# How a series resistor shapes tunnelling: the power law of dynamical Coulomb blockade

A tunnel junction of capacitance $C$ is connected through an ohmic resistance $R$ to an ideal source of voltage $V$. An electron that tunnels can leave part of its energy in the circuit. Seven problems turn this into a law for the conductance $dI/dV$. At each **Predict** line, write down your answer before reading on.

**Conventions.** $e>0$ is the elementary charge, $R_K=h/e^2$, $\tau=RC$, $\alpha=2R/R_K$, and $\gamma$ is Euler's constant. $P(E)\,dE$ is the probability that one tunnelling event leaves an energy between $E$ and $E+dE$ in the circuit. Seen from the tunnelling element, with the source replaced by a short, $R$ and $C$ are in parallel:

$$Z_t(\omega)=\frac{R}{1+i\omega\tau},\qquad \mathrm{Re}\,Z_t(\omega)=\frac{R}{1+\omega^2\tau^2}.$$

**Premises.**

1. Both electrodes are normal metals with constant densities of states and an energy-independent tunnelling amplitude.
2. The tunnelling resistance satisfies $R_T\gg R_K$, and tunnelling is treated to lowest order. Before each event the circuit is at rest and the junction carries the voltage $V$.
3. The temperature is zero.
4. The circuit is linear and is represented by harmonic modes, whose frequencies become dense for a resistor.

## Problem 1. One mode receives a kick

A single mode is an $L_1C_1$ circuit with

$$H=\frac{Q^2}{2C_1}+\frac{\Phi^2}{2L_1},\qquad[\Phi,Q]=i\hbar,\qquad \omega_1=\frac{1}{\sqrt{L_1C_1}}.$$

A tunnelling electron suddenly shifts $Q$ by $e$. The mode was in its ground state. What is the probability $p_n$ of finding $n$ quanta afterwards?

**Predict:** what is the mean energy gained by the mode?

### Solution

The ground state has $\langle Q\rangle=0$. The shift therefore raises $\langle Q^2\rangle$ by $e^2$ and leaves $\langle\Phi^2\rangle$ unchanged, so the mean gain is $e^2/2C_1$.

For the distribution, set $q=Q/\sqrt{\hbar\omega_1C_1}$. The eigenfunctions are

$$\psi_n(q)=\frac{H_n(q)\,e^{-q^2/2}}{\pi^{1/4}\sqrt{2^n n!}},$$

and the kicked state is $\psi_0(q-d)$ with $d=e/\sqrt{\hbar\omega_1C_1}$. The generating function $e^{2qt-t^2}=\sum_n H_n(q)t^n/n!$ at $t=d/2$ gives

$$\psi_0(q-d)=e^{-d^2/4}\sum_n\frac{(d/\sqrt2)^n}{\sqrt{n!}}\,\psi_n(q).$$

Squaring the coefficients yields a Poisson distribution:

$$p_n=e^{-\rho}\frac{\rho^n}{n!},\qquad \rho=\frac{d^2}{2}=\frac{e^2}{2C_1\hbar\omega_1}.$$

Its mean energy $\rho\hbar\omega_1=e^2/2C_1$ agrees with the prediction.

## Problem 2. From one mode to a resistor

Represent $Z_t$ by a series chain of parallel $L_kC_k$ circuits. Find the mean number $\lambda(\omega)\,d\omega$ of quanta emitted between $\omega$ and $\omega+d\omega$, and then the Laplace transform of $P(E)$.

**Predict:** if $R$ is doubled, what happens to $\lambda$ at frequencies far below $1/\tau$?

### Solution

First we need the weight with which one mode enters $\mathrm{Re}\,Z_t$. Put a resistance $r$ in parallel with $L_k$ and $C_k$, so that

$$\mathrm{Re}\,Z_k=\frac{r}{1+r^2y^2},\qquad y=\omega C_k-\frac{1}{\omega L_k}.$$

As $\omega$ runs from $0$ to $\infty$, $y$ runs from $-\infty$ to $\infty$, and

$$d\omega=\frac{1}{2C_k}\left(1+\frac{y}{\sqrt{y^2+4C_k/L_k}}\right)dy.$$

The second term is odd and integrates to zero. The area is therefore $\pi/2C_k$ for every $r$. As $r\to\infty$ the peak becomes a delta function, so for $\omega>0$

$$\mathrm{Re}\,Z_t(\omega)=\sum_k\frac{\pi}{2C_k}\,\delta(\omega-\omega_k).$$

The flux across the chain is $\Phi=\sum_k\Phi_k$. The kick operator $e^{\pm ie\Phi/\hbar}$ is then a product, and it shifts the charge of every mode by $e$. Mode $k$ emits on average $e^2/(2C_k\hbar\omega_k)$ quanta, hence

$$\lambda(\omega)=\frac{e^2}{\pi\hbar\omega}\,\mathrm{Re}\,Z_t(\omega)=\frac{2}{\omega}\frac{\mathrm{Re}\,Z_t(\omega)}{R_K}=\frac{\alpha}{\omega(1+\omega^2\tau^2)}.$$

For $\omega\tau\ll1$ this is $\alpha/\omega$, so doubling $R$ doubles $\lambda$ there.

A Poisson mode contributes the factor $\sum_n p_ne^{-sn\hbar\omega}=\exp[-\rho(1-e^{-s\hbar\omega})]$. The modes are independent, so the factors multiply. With the scaled variables $\varepsilon=E\tau/\hbar$, $x=\omega\tau$ and $u=s\hbar/\tau$,

$$\mathcal L(u)\equiv\langle e^{-u\varepsilon}\rangle=e^{-\alpha K(u)},\qquad K(u)=\int_0^\infty\frac{1-e^{-xu}}{x(1+x^2)}\,dx.$$

## Problem 3. The slow logarithm

Small energies correspond to large $u$. Find $K(u)$ for $u\to\infty$.

**Predict:** for large $u$ the numerator is close to 1 once $x\gg1/u$, and the denominator cuts the integral off near $x=1$. Which function of $u$ results?

### Solution

Between $1/u$ and $1$ the integrand is close to $1/x$, which suggests $\ln u$. To find the constant as well, split

$$\frac{1}{x(1+x^2)}=\frac1x-\frac{x}{1+x^2}$$

and integrate up to a cutoff $X$. As $X\to\infty$, the first part gives $\ln(Xu)+\gamma$. The second part gives $-\tfrac12\ln(1+X^2)+g(u)$. The cutoff cancels, leaving

$$K(u)=\ln u+\gamma+g(u),\qquad g(u)=\int_0^\infty\frac{x\,e^{-xu}}{1+x^2}\,dx.$$

Since $0<g(u)<\int_0^\infty xe^{-xu}dx=1/u^2$, the remainder vanishes for large $u$, and

$$\mathcal L(u)\to e^{-\alpha\gamma}\,u^{-\alpha}\qquad(u\to\infty).$$

The logarithm in the exponent has become a power.

## Problem 4. The power law in $P(E)$

Let $N(\varepsilon)$ be the probability that the scaled energy loss is at most $\varepsilon$. Find its behaviour at small $\varepsilon$, and bound it at every $\varepsilon>0$.

**Predict:** a transform falling as $u^{-\alpha}$ belongs to which power of $\varepsilon$ in $N$, and to which in $P$?

### Solution

$N$ does not decrease, so Karamata's Tauberian theorem applies: if $\mathcal L(u)\to B\,u^{-\alpha}$ for $u\to\infty$, then $N(\varepsilon)\to B\,\varepsilon^\alpha/\Gamma(1+\alpha)$ for $\varepsilon\to0$. Here the arrows mean that the ratio of the two sides tends to 1. Thus

$$N(\varepsilon)\to A\,\varepsilon^\alpha,\qquad A=\frac{e^{-\alpha\gamma}}{\Gamma(1+\alpha)}.$$

For the bounds, differentiate $\mathcal L=e^{-\alpha K}$:

$$-\mathcal L'(u)=\alpha\,\mathcal L(u)\int_0^\infty\frac{e^{-xu}}{1+x^2}\,dx.$$

The left side is the transform of $\varepsilon p(\varepsilon)$, where $p=dN/d\varepsilon$. The right side is a product of two transforms, which belongs to a convolution:

$$\varepsilon\,p(\varepsilon)=\alpha\int_0^\varepsilon\frac{p(\varepsilon')}{1+(\varepsilon-\varepsilon')^2}\,d\varepsilon'.$$

**Predict:** between which two values does the fraction $1/[1+(\varepsilon-\varepsilon')^2]$ stay?

It stays between $1/(1+\varepsilon^2)$ and $1$. The integral therefore lies between $N/(1+\varepsilon^2)$ and $N$, and division by $N$ gives

$$\frac{\alpha}{1+\varepsilon^2}\;\le\;\frac{d\ln N}{d\ln\varepsilon}\;\le\;\alpha.$$

Integrating upward from $\varepsilon\to0$, where $N\to A\varepsilon^\alpha$, yields

$$A\left(\frac{\varepsilon}{\sqrt{1+\varepsilon^2}}\right)^{\alpha}\le N(\varepsilon)\le A\,\varepsilon^\alpha.$$

The convolution equation also gives $\varepsilon p/N\to\alpha$ for $\varepsilon\to0$. Back in ordinary units,

$$P(E)\to\frac{\alpha A}{E}\left(\frac{E\,RC}{\hbar}\right)^{\alpha}\propto E^{\alpha-1}\qquad\left(E\ll\frac{\hbar}{RC}\right).$$

## Problem 5. From energy loss to conductance

Express the current for $V>0$ through $P(E)$ and find $dI/dV$.

**Predict:** does $dI/dV$ measure $P(eV)$ itself or its integral?

### Solution

Measure the electron energy $\xi$ from the Fermi level of the receiving electrode. Occupied initial states have $\xi<eV$. After a loss $E$ the electron needs an empty state, so $\xi-E>0$. The window of allowed $\xi$ has width $eV-E$. At zero temperature the circuit has no energy to give, so for $V>0$ no electron tunnels backward. By the golden rule with constant densities of states,

$$I(V)=\frac{1}{eR_T}\int_0^{eV}(eV-E)\,P(E)\,dE.$$

The prefactor is fixed by the case without energy loss, in which $I=V/R_T$.

Differentiate with respect to $V$. The boundary term vanishes because $eV-E=0$ at the upper limit:

$$\frac{dI}{dV}=\frac{1}{R_T}\int_0^{eV}P(E)\,dE=\frac{1}{R_T}\,N\!\left(\frac{eV\,RC}{\hbar}\right).$$

So the conductance measures the integral, and $P(eV)$ appears in the second derivative. For $V<0$ the electrodes exchange roles, so $I$ is odd and $dI/dV$ is even. With Problem 4,

$$\boxed{\;\frac{dI}{dV}\to\frac{1}{R_T}\,\frac{e^{-\alpha\gamma}}{\Gamma(1+\alpha)}\left(\frac{e|V|RC}{\hbar}\right)^{\alpha},\qquad \alpha=\frac{2R}{R_K},\qquad e|V|\ll\frac{\hbar}{RC}\;}$$

## Problem 6. The offset at large bias

Find the line that $I(V)$ approaches for $V\to\infty$.

**Predict:** the conductance returns to $1/R_T$. Does the line pass through the origin?

### Solution

Extend the integral in Problem 5 to infinity and subtract the added part. Since $P$ is normalised,

$$I=\frac{1}{eR_T}\left[eV-\langle E\rangle+\int_{eV}^\infty(E-eV)P(E)\,dE\right].$$

The mean loss follows from the emitted quanta:

$$\langle E\rangle=\int_0^\infty\hbar\omega\,\lambda(\omega)\,d\omega=\alpha\hbar\int_0^\infty\frac{d\omega}{1+\omega^2\tau^2}=\frac{\pi\alpha\hbar}{2RC}=\frac{e^2}{2C}.$$

The resistance has cancelled. Because $\langle E\rangle$ is finite, the last integral in the bracket tends to zero, and

$$I\to\frac{1}{R_T}\left(V-\frac{e}{2C}\right)\qquad(V\to\infty).$$

The line misses the origin by $e/2C$ on the voltage axis. The discarded integral is never negative, so the current does not fall below this line.

## Problem 7. Two aluminium lines and the impedance of vacuum

Two aluminium wiring lines form an Al–Al tunnel junction at 0.015 K. The circuit acts as a resistance of 377 Ω, the impedance of vacuum, at all frequencies. The model junction has an assumed capacitance of 1 fF and an assumed tunnelling resistance of 10⁶ Ω. Both lines are taken to be in the normal state, because a superconducting gap would violate premise 1. Find the exponent, the conductance at 0.02 mV and 0.2 mV, and the offset at large bias.

**Predict:** the resistance is far below $R_K$. Will a tenfold increase of voltage change the conductance by a large factor or by a few percent?

### Solution

**Exponent.** With $R_K=$ 2.58 × 10⁴ Ω,

$$\alpha=\frac{2R}{R_K}$$

equals 0.0292. This number has a simple origin. The vacuum impedance is $Z_0=\mu_0c$, and the fine-structure constant is $\alpha_{\rm fs}=e^2/(4\pi\varepsilon_0\hbar c)=Z_0/(2R_K)$. For $R=Z_0$ the exponent is therefore $4\alpha_{\rm fs}$.

**Voltage window.** The upper scale $\hbar/(eRC)$ is 1.75 mV. The thermal scale $k_BT/e$ is 0.00129 mV, less than a tenth of the lower bias. The zero-temperature formulas are used here on the premise $k_BT\ll eV$.

**Tunnelling premise.** The ratio $R_T/R_K$ is 38.7. Since $N\le1$, the current is at most $V/R_T$, and the mean time between events is at least $eR_T/V$. At the higher bias this is 0.801 ns, more than a thousand times $RC$.

**Conductance.** The boxed formula gives:

| $V$ (mV) | $eVRC/\hbar$ | $R_T\,dI/dV$ |
|---|---|---|
| 0.02 | 0.0115 | 0.877 |
| 0.2 | 0.115 | 0.938 |

At the higher bias, the lower bound of Problem 4 lies below the power law by a fraction 1.90 × 10⁻⁴ of it, so the zero-temperature conductance is enclosed that tightly. The tenfold increase in voltage multiplies the power-law conductance by $10^\alpha$, which is 1.07. The change is a few percent.

**Offset.** The large-bias line is displaced by $e/2C$, which is 0.0801 mV for the assumed capacitance.

**Predict:** which resistance would make the low-bias conductance proportional to $|V|$?

Setting $\alpha=1$ gives $R=R_K/2$, or 1.29 × 10⁴ Ω. The exponent depends on $R$ alone. The product $RC$ sets the voltage scale $\hbar/(eRC)$, far below which the power law holds, and the capacitance sets the voltage offset $e/2C$ at large bias.

$R_T\,dI/dV$ at zero temperature is plotted against the scaled voltage $eVRC/\hbar$ on logarithmic axes, for $R=$ 377 Ω, $R_K/4$ and $R_K/2$. The power laws are straight lines of slope $\alpha=2R/R_K$, almost flat for the smallest resistance. For the two larger resistances the lower bound of Problem 4 is also drawn: it merges with the power law at low voltage and separates from it as $eVRC/\hbar$ approaches 1, and the conductance lies between the two.

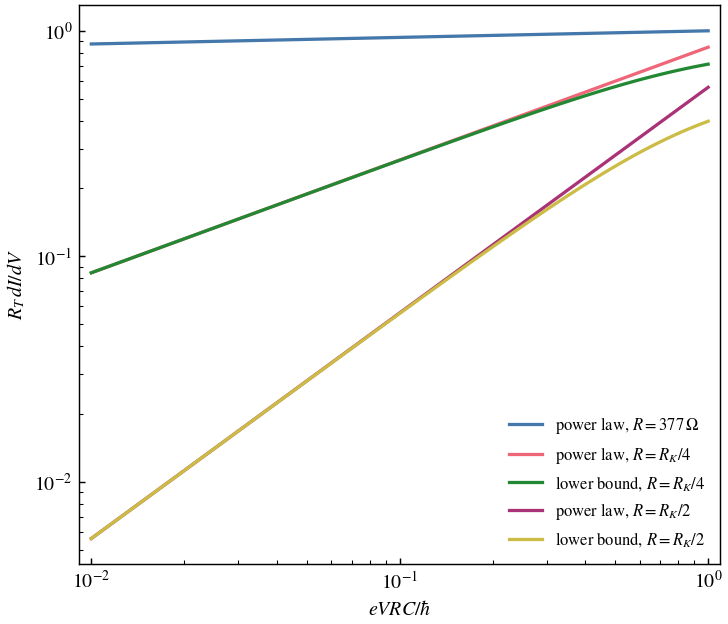

